Dear colleague,

When an ion beam erodes a binary alloy AB, the component with the higher sputtering yield leaves faster, and the surface composition shifts until the loss is balanced by supply from below. The eroded depth over which this shift settles follows from counting atoms in the layer that the beam keeps mixed. Here is the full count, ending with your CuNi film under argon.

\section*{Premises and conventions}

Let $x$ be the atomic fraction of A in the bulk, with $0<x<1$, and let $c$ be the atomic fraction of A in the mixed layer at the surface. A yield is the number of atoms removed per incident ion. I assume the following.

\begin{enumerate}
\item The beam keeps a surface layer of constant thickness $w$ uniform in composition. No atoms are exchanged between this layer and the bulk except through the advance of the layer into the bulk.
\item The number of atoms per volume, $n$, is the same in the layer and in the bulk and does not depend on composition.
\item The ion flux $J$ (ions per area and time) is constant, and no incident ions are retained.
\item The partial yields are $Y_A c$ for A and $Y_B(1-c)$ for B, where $Y_A$ and $Y_B$ are the constant, positive elemental yields. Their ratio is $r=Y_A/Y_B$.
\end{enumerate}

The eroded depth $z$ is the number of atoms removed per area, divided by $n$. At time $t=0$ we have $z=0$ and $c=c_0$. The mixed layer already has thickness $w$ at that moment.

\section*{The atom balance}

The total yield is the sum of the partial yields,
\begin{equation}
Y(c)=Y_A c+Y_B(1-c)=Y_B\,[1+(r-1)c],
\label{eq:yield}
\end{equation}
so the surface recedes at the speed
\begin{equation}
v(c)=\frac{dz}{dt}=\frac{J\,Y(c)}{n}=\frac{JY_B}{n}\,[1+(r-1)c].
\label{eq:speed}
\end{equation}

Per unit area the layer holds $nw$ atoms. This number is constant, because $n$ and $w$ are. Each sputtered atom is therefore replaced by one atom from the bulk, and a fraction $x$ of the replacements are A. Per area and time, the layer gains $xJY(c)$ atoms of A and loses $JY_A c$ of them:
\begin{equation}
nw\,\frac{dc}{dt}=J\,[\,xY(c)-Y_A c\,].
\label{eq:balance}
\end{equation}
Insert \eqref{eq:yield} and $Y_A=rY_B$. The bracket becomes
\begin{equation}
Y_B\,[\,x+x(r-1)c-rc\,]=Y_B\,[\,x-Dc\,],\qquad D=x+r(1-x).
\label{eq:D}
\end{equation}
Here the coefficient of $c$ was collected as $x(r-1)-r=-[x+r(1-x)]$. Since $r>0$ and $0<x<1$, $D$ is positive. The balance is thus linear in $c$ when time is the variable:
\begin{equation}
nw\,\frac{dc}{dt}=JY_B\,(x-Dc).
\label{eq:linear}
\end{equation}

\section*{The steady surface}

Setting the right-hand side of \eqref{eq:linear} to zero gives one stationary composition,
\begin{equation}
c_*=\frac{x}{D}=\frac{x}{x+r(1-x)}.
\label{eq:steady}
\end{equation}
If $r>1$, then $D>1$ and the layer is depleted in A. If $r<1$, it is enriched.

We shall need the erosion speed in this state. From \eqref{eq:steady},
\begin{equation}
1+(r-1)c_*=\frac{D+(r-1)x}{D}=\frac{r}{D},
\label{eq:factor}
\end{equation}
because $D+(r-1)x=x+r-rx+rx-x=r$. Equation \eqref{eq:speed} then gives
\begin{equation}
v_*=\frac{JY_B}{n}\,\frac{r}{D}.
\label{eq:vstar}
\end{equation}

\section*{Relaxation in time}

Write $u=c-c_*$ for the deviation from the steady surface and $u_0=c_0-c_*$ for its initial value. Since $x=Dc_*$, equation \eqref{eq:linear} becomes
\begin{equation}
\frac{du}{dt}=-\frac{u}{\tau},\qquad \tau=\frac{nw}{JY_B D},
\qquad\text{hence}\qquad u=u_0\,e^{-t/\tau}.
\label{eq:time}
\end{equation}
Within the premises this holds for a deviation of any size. As $\tau>0$, every initial composition tends to $c_*$.

\section*{From time to eroded depth}

A depth profile is plotted against $z$, and the erosion speed changes while the composition does. With \eqref{eq:factor}, the speed \eqref{eq:speed} reads
\begin{equation}
v=v_*+\frac{JY_B}{n}(r-1)u.
\end{equation}
Integrate from $0$ to $t$. The first term gives $v_*t$. For the second, \eqref{eq:time} gives $\int_0^t u\,dt'=\tau(u_0-u)$, and the prefactor obeys $JY_B\tau/n=w/D$. Therefore
\begin{equation}
z=v_*t+\frac{w(r-1)}{D}\,(u_0-u).
\label{eq:ztime}
\end{equation}
For $u_0\neq0$, equation \eqref{eq:time} also gives $t=\tau\ln(u_0/u)$. The product $v_*\tau$ is a length, which I call $\lambda$:
\begin{equation}
\lambda=v_*\tau=\frac{JY_B}{n}\,\frac{r}{D}\cdot\frac{nw}{JY_BD}
=\frac{w\,r}{[x+r(1-x)]^2}.
\label{eq:lambda}
\end{equation}
The ion flux, the density and the absolute yields have cancelled. The depth needed to bring the deviation from $u_0$ to $u$ is
\begin{equation}
z=\lambda\ln\frac{u_0}{u}+\frac{w(r-1)}{D}\,(u_0-u).
\label{eq:depth}
\end{equation}

To see what this means for small deviations, divide \eqref{eq:depth} by $\lambda$ and exponentiate:
\begin{equation}
u=u_0\,e^{k(u_0-u)}\,e^{-z/\lambda},\qquad k=\frac{(r-1)D}{r}.
\label{eq:implicit}
\end{equation}
When $|ku_0|\ll1$, the first exponential is close to 1 throughout, because $|u|\le|u_0|$. The deviation then decays as
\begin{equation}
u\simeq u_0\,e^{-z/\lambda}.
\end{equation}
So $\lambda$ is the relaxation depth of preferential sputtering. A larger initial deviation ends with the same decay length, since $u\to0$ in the first exponential leaves the constant factor $e^{ku_0}$.

For a fresh surface with the bulk composition, $c_0=x$. Using $D-1=(r-1)(1-x)$, we find
\begin{equation}
u_0=x-\frac{x}{D}=\frac{(r-1)x(1-x)}{D},\qquad
ku_0=\frac{(r-1)^2x(1-x)}{r}.
\label{eq:fresh}
\end{equation}
The exponent $ku_0$ is positive for every $r\neq1$, so the late deviation is larger in magnitude than $u_0e^{-z/\lambda}$ would give.

\section*{Why the relaxation depth differs from the mixing depth}

For $r=1$ we have $D=1$ and $\lambda=w$. For $r\neq1$, $D$ runs monotonically from $r$ at $x\to0$ to 1 at $x\to1$, so $\lambda$ runs from $w/r$ to $wr$. Both limits can be read directly. A few A atoms in B are each removed at the rate $JY_A/(nw)$, while the surface recedes at $JY_B/n$. The depth eroded in one mean residence time is $wY_B/Y_A=w/r$. For a few B atoms in A the roles are exchanged, and the depth is $wr$.

Between the limits, $\lambda=w$ requires $D=\sqrt r$, or
\begin{equation}
x=\frac{r-\sqrt r}{r-1}=\frac{\sqrt r}{1+\sqrt r}.
\label{eq:cross}
\end{equation}
If A is the faster component ($r>1$), an alloy with less A than this relaxes over a depth shorter than $w$, and one with more A over a longer depth.

The relaxation depth is compared with the mixing depth in the plot, which shows $\lambda/w$ against the bulk fraction $x$ for the fixed yield ratios $r=2$ and $r=4$. Each curve rises from $1/r$ to $r$ and crosses the line $\lambda=w$ once, at $x=0.586$ for $r=2$ and at $x=0.667$ for $r=4$.

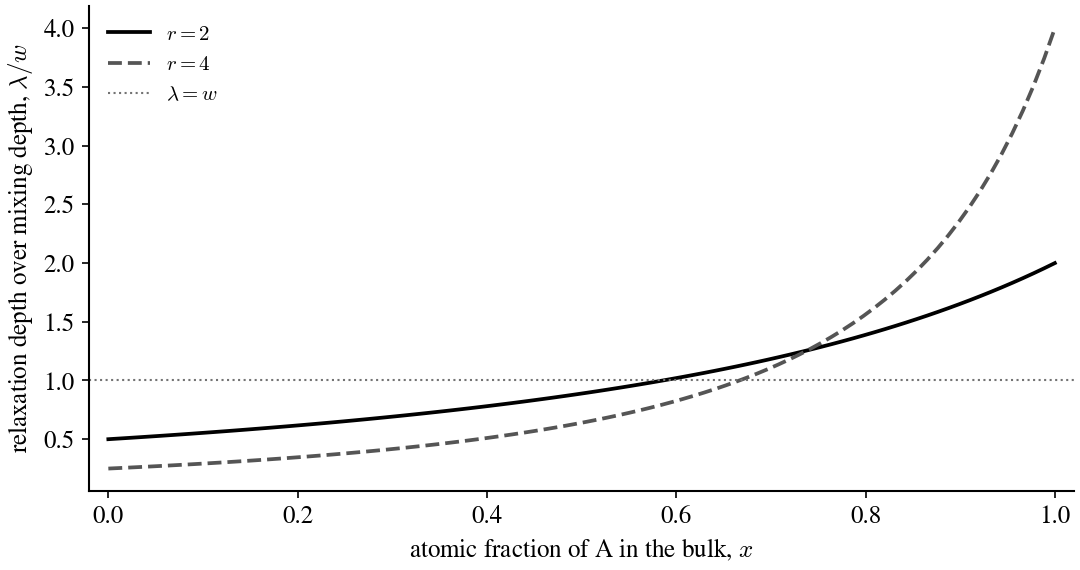

\section*{What leaves the surface}

If you collect the sputtered atoms instead of probing the surface, the relevant quantity is the fraction of A in the emitted flux,
\begin{equation}
f=\frac{Y_Ac}{Y(c)}=\frac{rc}{1+(r-1)c}.
\end{equation}
Dividing \eqref{eq:balance} by $nv=JY$ gives
\begin{equation}
w\,\frac{dc}{dz}=x-f.
\label{eq:flux}
\end{equation}
In the steady state $f=x$: the flux has the bulk composition although the surface does not. Near that state $du/dz=-u/\lambda$ to first order, so \eqref{eq:flux} gives $f-x=(w/\lambda)u$. The flux therefore settles over the same depth $\lambda$ as the surface. Integrating \eqref{eq:flux} over the whole transient yields
\begin{equation}
\int_0^\infty (f-x)\,dz=w\,(c_0-c_*).
\label{eq:excess}
\end{equation}
Multiplied by $n$, this is the surplus of A atoms emitted per area, and it equals the number of A atoms that the mixed layer has lost.

\section*{Your CuNi film}

Let A be Cu and B be Ni, with a Cu fraction $x=0.4$ in the film and Ar$^+$ ions of 1000 eV. For the model I assume a yield ratio $r=1.6$ and a mixed layer of $w=2$ nm at this ion energy. The numbers below are those of the model with these two assumed parameters. The fresh surface starts at the bulk composition, and the steady erosion speed is set to $v_*=0.05$ nm/s.

First, $D=1.36$. Equation \eqref{eq:steady} gives a steady Cu fraction of $c_*=0.294$ in the mixed layer, so the initial deviation is $u_0=0.106$. The relaxation depth from \eqref{eq:lambda} is
\begin{equation}
\lambda=\frac{wr}{D^2}=1.73\ \mathrm{nm},
\end{equation}
and the relaxation time is $\tau=\lambda/v_*=34.6$ s. The depth is shorter than $w$, in accord with \eqref{eq:cross}, whose crossover lies at a Cu fraction of 0.558.

Suppose you want the surface fraction within 0.005 of its steady value. The logarithmic term of \eqref{eq:depth} contributes 5.28 nm and the second term 0.0890 nm. You must therefore erode
\begin{equation}
z=5.37\ \mathrm{nm},
\end{equation}
which takes $\tau\ln(u_0/u)=106$ s. Meanwhile the Cu fraction in the emitted flux falls from 0.516 at the start towards the bulk value 0.4. By \eqref{eq:excess}, the Cu surplus emitted over the full transient equals the number of atoms in a layer 0.212 nm thick.